\section*{Question [25 marks]}

A crystalline layer grows pseudomorphically on a thick substrate of the same crystal structure and orientation. Its in-plane lattice vectors are those of the substrate, and it is free to expand or contract along the surface normal.

\begin{itemize}
\item[(a)] For a cubic layer on any face, or a wurtzite layer on the basal plane, write down the most general uniform strain of the layer and the conditions that fix it. [4]
\item[(b)] Find the perpendicular strain of a cubic layer on (001). [3]
\item[(c)] Find it for a cubic layer on (111), and compare the two faces. [5]
\item[(d)] Find it for a wurtzite layer on the basal plane. [3]
\item[(e)] Relate the perpendicular mismatch, measured against the substrate, to the mismatch of the relaxed layer. [4]
\item[(f)] Evaluate the distortion for a model layer of Al$_x$Ga$_{1-x}$N on the basal plane of GaN with $x=0.3$. [6]
\end{itemize}

\section*{Premises and conventions}

\begin{enumerate}
\item The substrate keeps its relaxed lattice parameters. Subscript $s$ denotes the substrate and subscript $l$ the relaxed layer. For wurtzite, $a$ is the basal lattice parameter and $c$ the axial one.
\item The layer is homogeneous and uniformly strained, and no misfit dislocations relieve its strain.
\item Strain is measured from the relaxed layer and is positive for extension. Stress is positive for tension.
\item Stress follows from strain by linear Hooke's law, with no contribution from an electric field. The constants $C_{pq}$ are in Voigt notation and refer to the crystal axes. Tensor shear strains are used, so that $\sigma_{23}=2C_{44}\varepsilon_{23}$.
\item The elastic energy density is positive for every nonzero strain.
\item The upper surface carries no traction.
\end{enumerate}

Premise 5 gives the signs needed below. In a cubic crystal, a uniaxial strain $e$ along a cube axis has energy density $C_{11}e^2/2$, a uniform dilation $e$ along all three axes has $3(C_{11}+2C_{12})e^2/2$, the strain $(e,-e,0)$ has $(C_{11}-C_{12})e^2$, and a shear $\varepsilon_{23}=e$ has $2C_{44}e^2$. Hence
\begin{equation}
C_{11}>0,\quad C_{11}+2C_{12}>0,\quad C_{11}-C_{12}>0,\quad C_{44}>0 .
\label{stab}
\end{equation}
In wurtzite, a uniaxial strain along the $c$ axis and a shear $\varepsilon_{23}$ give $C_{33}>0$ and $C_{44}>0$ in the same way.

\section*{(a) Strain and boundary conditions}

Let $\mathbf n$ be the unit surface normal and $G$ the displacement gradient, so that a vector $\mathbf r$ of the relaxed layer becomes $\mathbf r+G\mathbf r$. For a cubic layer on any face, or a wurtzite layer on the basal plane, coherence turns every in-plane lattice vector $\mathbf v$ into $(a_s/a_l)\mathbf v$. Therefore
\begin{equation}
G\mathbf v=\varepsilon_\parallel\mathbf v,\qquad
\varepsilon_\parallel=\frac{a_s-a_l}{a_l}.
\label{epar}
\end{equation}
Coherence does not restrict the image of the normal, so
\begin{equation}
G\mathbf n=\varepsilon_\perp\mathbf n+\mathbf b,\qquad \mathbf b\cdot\mathbf n=0 .
\end{equation}
Any vector is the sum of an in-plane part and a part along $\mathbf n$, so these two statements determine $G$. The strain is its symmetric part:
\begin{equation}
\varepsilon_{ij}=\varepsilon_\parallel(\delta_{ij}-n_in_j)+\varepsilon_\perp n_in_j+\frac{1}{2}(b_in_j+n_ib_j).
\label{strain}
\end{equation}
The unknowns are $\varepsilon_\perp$ and the two independent components of $\mathbf b$.

At the free surface the traction $t_i=\sum_j\sigma_{ij}n_j$ vanishes. Uniform strain in a homogeneous layer means uniform stress, so this condition holds throughout the layer:
\begin{equation}
t_i=\sum_j\sigma_{ij}n_j=0,\qquad i=1,2,3 .
\label{free}
\end{equation}
These are three linear equations for three unknowns. A uniform stress has zero divergence, so mechanical equilibrium inside the layer is satisfied as well.

\section*{(b) Cubic layer on (001)}

In cube axes, Hooke's law can be written for all components at once, with no sum over the repeated index in $\varepsilon_{ii}$:
\begin{equation}
\sigma_{ij}=C_{12}\,\delta_{ij}\,\mathrm{tr}\,\varepsilon+2C_{44}\varepsilon_{ij}+H\delta_{ij}\varepsilon_{ii},\qquad
H=C_{11}-C_{12}-2C_{44}.
\label{hooke}
\end{equation}
For $i=j=1$ this gives $C_{11}\varepsilon_{11}+C_{12}(\varepsilon_{22}+\varepsilon_{33})$, and for $i\neq j$ it gives $2C_{44}\varepsilon_{ij}$, as required.

From (\ref{strain}), $\mathrm{tr}\,\varepsilon=2\varepsilon_\parallel+\varepsilon_\perp$ and $\sum_j\varepsilon_{ij}n_j=\varepsilon_\perp n_i+b_i/2$. The traction on a plane of any orientation is then
\begin{equation}
t_i=\left[C_{12}(2\varepsilon_\parallel+\varepsilon_\perp)+2C_{44}\varepsilon_\perp\right]n_i+C_{44}b_i+H\varepsilon_{ii}n_i .
\label{traction}
\end{equation}

On (001), $\mathbf n=(0,0,1)$, $b_3=0$ and $\varepsilon_{33}=\varepsilon_\perp$. The components are
\begin{equation}
t_1=C_{44}b_1,\qquad t_2=C_{44}b_2,\qquad
t_3=2C_{12}\varepsilon_\parallel+C_{11}\varepsilon_\perp .
\end{equation}
Since $C_{44}>0$, the first two conditions give $\mathbf b=0$, and the cell keeps its right angles. The third gives
\begin{equation}
\varepsilon_\perp=-D_{001}\,\varepsilon_\parallel,\qquad D_{001}=\frac{2C_{12}}{C_{11}} .
\label{r001}
\end{equation}
The cubic cell has become tetragonal, with edges $a_s$, $a_s$ and $a_\perp=a_l(1+\varepsilon_\perp)$.

\section*{(c) Cubic layer on (111)}

Now $n_i=1/\sqrt3$ for each $i$. The diagonal strains from (\ref{strain}) are
\begin{equation}
\varepsilon_{ii}=\frac{2\varepsilon_\parallel+\varepsilon_\perp}{3}+\frac{b_i}{\sqrt3}.
\end{equation}
Inserting them in (\ref{traction}) and using $b_in_i/\sqrt3=b_i/3$ gives
\begin{equation}
t_i=\left[\left(C_{12}+\frac{H}{3}\right)(2\varepsilon_\parallel+\varepsilon_\perp)+2C_{44}\varepsilon_\perp\right]n_i
+\left(C_{44}+\frac{H}{3}\right)b_i .
\label{t111}
\end{equation}
The two terms are perpendicular to each other, so each must vanish separately. The coefficient of $b_i$ is
\begin{equation}
C_{44}+\frac{H}{3}=\frac{C_{11}-C_{12}+C_{44}}{3}>0
\end{equation}
by (\ref{stab}), hence $\mathbf b=0$. For the normal term, $3C_{12}+H=C_{11}+2C_{12}-2C_{44}$. Multiplication by 3 then gives
\begin{equation}
(C_{11}+2C_{12}-2C_{44})(2\varepsilon_\parallel+\varepsilon_\perp)+6C_{44}\varepsilon_\perp=0 .
\end{equation}
Collecting the terms in $\varepsilon_\perp$,
\begin{equation}
\varepsilon_\perp=-D_{111}\,\varepsilon_\parallel,\qquad
D_{111}=\frac{2(C_{11}+2C_{12}-2C_{44})}{C_{11}+2C_{12}+4C_{44}} .
\label{r111}
\end{equation}
The denominator is positive by (\ref{stab}).

To compare the faces, put $D_{001}$ and $D_{111}$ over a common denominator and factorise the numerator:
\begin{equation}
D_{001}-D_{111}=\frac{2(C_{11}+2C_{12})(2C_{44}-C_{11}+C_{12})}{C_{11}(C_{11}+2C_{12}+4C_{44})} .
\label{diff}
\end{equation}
All factors except $2C_{44}-C_{11}+C_{12}$ are positive. Thus $D_{111}<D_{001}$ when $2C_{44}>C_{11}-C_{12}$. The two coefficients coincide when $2C_{44}=C_{11}-C_{12}$, which is the condition of elastic isotropy.

\section*{(d) Wurtzite layer on the basal plane}

Take axis 3 along $c$, so that $\mathbf n=(0,0,1)$. Hooke's law for a hexagonal crystal gives
\begin{equation}
\sigma_{33}=C_{13}(\varepsilon_{11}+\varepsilon_{22})+C_{33}\varepsilon_{33},\quad
\sigma_{13}=2C_{44}\varepsilon_{13},\quad
\sigma_{23}=2C_{44}\varepsilon_{23}.
\end{equation}
Equation (\ref{strain}) supplies $\varepsilon_{11}=\varepsilon_{22}=\varepsilon_\parallel$, $\varepsilon_{33}=\varepsilon_\perp$, $\varepsilon_{13}=b_1/2$ and $\varepsilon_{23}=b_2/2$. The shear conditions give $\mathbf b=0$, because $C_{44}>0$. The normal condition is $2C_{13}\varepsilon_\parallel+C_{33}\varepsilon_\perp=0$, so
\begin{equation}
\varepsilon_\perp=-D_{\mathrm{w}}\,\varepsilon_\parallel,\qquad D_{\mathrm{w}}=\frac{2C_{13}}{C_{33}} .
\label{rw}
\end{equation}

\emph{Check by energy.} With $\mathbf b=0$ the energy density is
\begin{equation}
W=(C_{11}+C_{12})\varepsilon_\parallel^2+2C_{13}\varepsilon_\parallel\varepsilon_\perp+\frac{1}{2}C_{33}\varepsilon_\perp^2 .
\end{equation}
At fixed $\varepsilon_\parallel$ its derivative with respect to $\varepsilon_\perp$ vanishes at (\ref{rw}). The second derivative is $C_{33}>0$, so the free layer takes the perpendicular strain of least energy.

\section*{(e) Perpendicular mismatch}

For a cubic layer on (001), define the relaxed mismatch $f$ and the measured perpendicular mismatch $m_\perp$, both relative to the substrate:
\begin{equation}
f=\frac{a_l-a_s}{a_s},\qquad m_\perp=\frac{a_\perp-a_s}{a_s}.
\end{equation}
From (\ref{epar}) and (\ref{r001}),
\begin{equation}
a_\perp=a_l-D_{001}a_l\varepsilon_\parallel=a_l+D_{001}(a_l-a_s).
\end{equation}
Subtracting $a_s$ and dividing by $a_s$ gives
\begin{equation}
m_\perp=\left(1+\frac{2C_{12}}{C_{11}}\right)f .
\label{mperp}
\end{equation}
No expansion in $f$ was made beyond the linear elastic law. The factor equals $(C_{11}+2C_{12})/C_{11}>0$, so $m_\perp$ and $f$ have the same sign.

Wurtzite has two relaxed mismatches,
\begin{equation}
f_a=\frac{a_l-a_s}{a_s},\qquad f_c=\frac{c_l-c_s}{c_s}.
\end{equation}
The strained axial parameter is $c_\perp=c_l(1+\varepsilon_\perp)$. With $c_l=c_s(1+f_c)$ and $\varepsilon_\parallel=-f_a/(1+f_a)$,
\begin{equation}
m_\perp=\frac{c_\perp-c_s}{c_s}=f_c+D_{\mathrm{w}}\,f_a\,\frac{1+f_c}{1+f_a}.
\label{mw}
\end{equation}
If $f_a=f_c=f$, this takes the cubic form $(1+D_{\mathrm{w}})f$. If they differ, both mismatches are needed.

\section*{(f) Numerical illustration}

\emph{Data.} The model takes for the layer the compiled GaN value $C_{33}=398$ GPa (Oses 2018) and an assumed $C_{13}=100$ GPa. The assumed lattice parameters are $a=0.319$ nm and $c=0.519$ nm for GaN, and $a=0.311$ nm and $c=0.498$ nm for AlN. Those of the relaxed alloy are assumed to vary linearly with $x$. The results below are those of this model.

\emph{Relaxed layer.} At $x=0.3$ the interpolation gives
\begin{equation}
a_l=0.3166\ \mathrm{nm},\qquad c_l=0.5127\ \mathrm{nm}.
\end{equation}

\emph{Strains.} Equations (\ref{epar}) and (\ref{rw}) give
\begin{equation}
\varepsilon_\parallel=0.758\,\%,\qquad
D_{\mathrm{w}}=0.503,\qquad
\varepsilon_\perp=-0.381\,\% .
\end{equation}
The layer is stretched in the plane and contracts along $c$.

\emph{Strained layer.} The axial parameter becomes
\begin{equation}
c_\perp=c_l(1+\varepsilon_\perp)=0.51075\ \mathrm{nm}.
\end{equation}
The ratio of axial to basal parameter falls from $c_l/a_l=1.619$ to $c_\perp/a_s=1.601$.

\emph{Mismatch.} The relaxed mismatches are $f_a=-0.752\,\%$ and $f_c=-1.21\,\%$. Equation (\ref{mw}) then gives
\begin{equation}
m_\perp=-1.59\,\% .
\end{equation}

\emph{Consequence for composition.} Suppose $c_\perp$ is mistaken for the axial parameter of a relaxed alloy. The linear interpolation then yields the apparent composition
\begin{equation}
x_{\mathrm{app}}=\frac{c_{\mathrm{GaN}}-c_\perp}{c_{\mathrm{GaN}}-c_{\mathrm{AlN}}}
=x+\frac{D_{\mathrm{w}}\,\varepsilon_\parallel\,c_l}{c_{\mathrm{GaN}}-c_{\mathrm{AlN}}}=0.393
\end{equation}
in place of $x=0.3$. The second form follows from $c_{\mathrm{GaN}}-c_l=x(c_{\mathrm{GaN}}-c_{\mathrm{AlN}})$. Its added term is positive here, so neglecting the elastic distortion overestimates the aluminium content of the model layer.

Aluminium content $x$ is varied in the figure, which shows the axial parameters $c_l$ of the relaxed alloy and $c_\perp$ of the coherent layer, with $C_{13}=100$ GPa, $C_{33}=398$ GPa and the GaN and AlN lattice parameters held fixed. The two curves start together at GaN and separate as $x$ grows. The horizontal line at the model layer's $c_\perp$ meets the coherent curve at $x=0.3$ but the relaxed one only at $x_{\mathrm{app}}=0.393$.

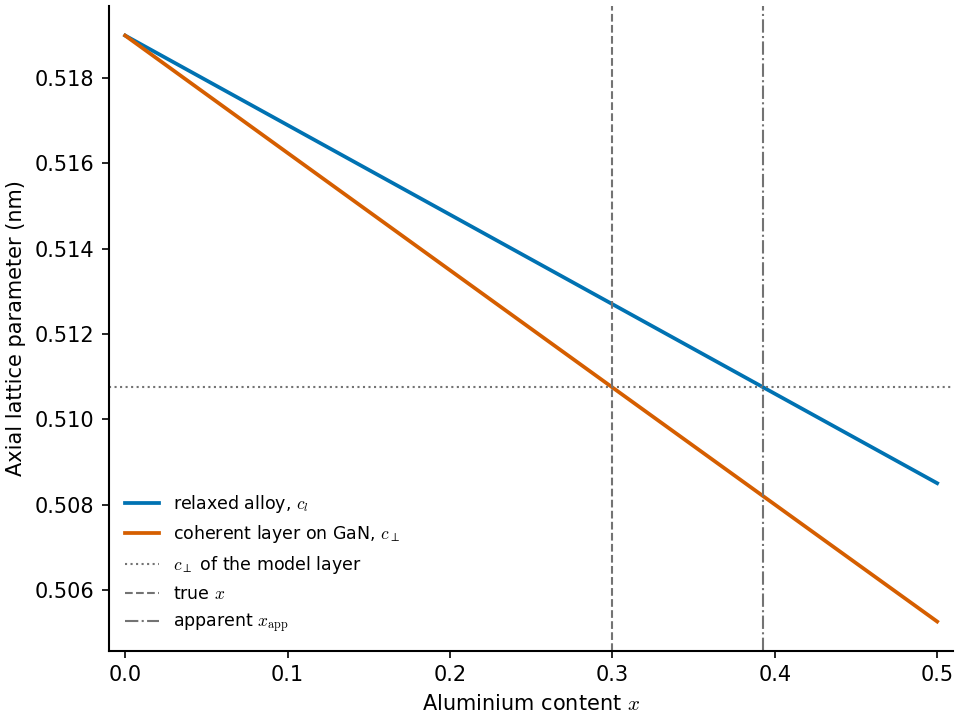

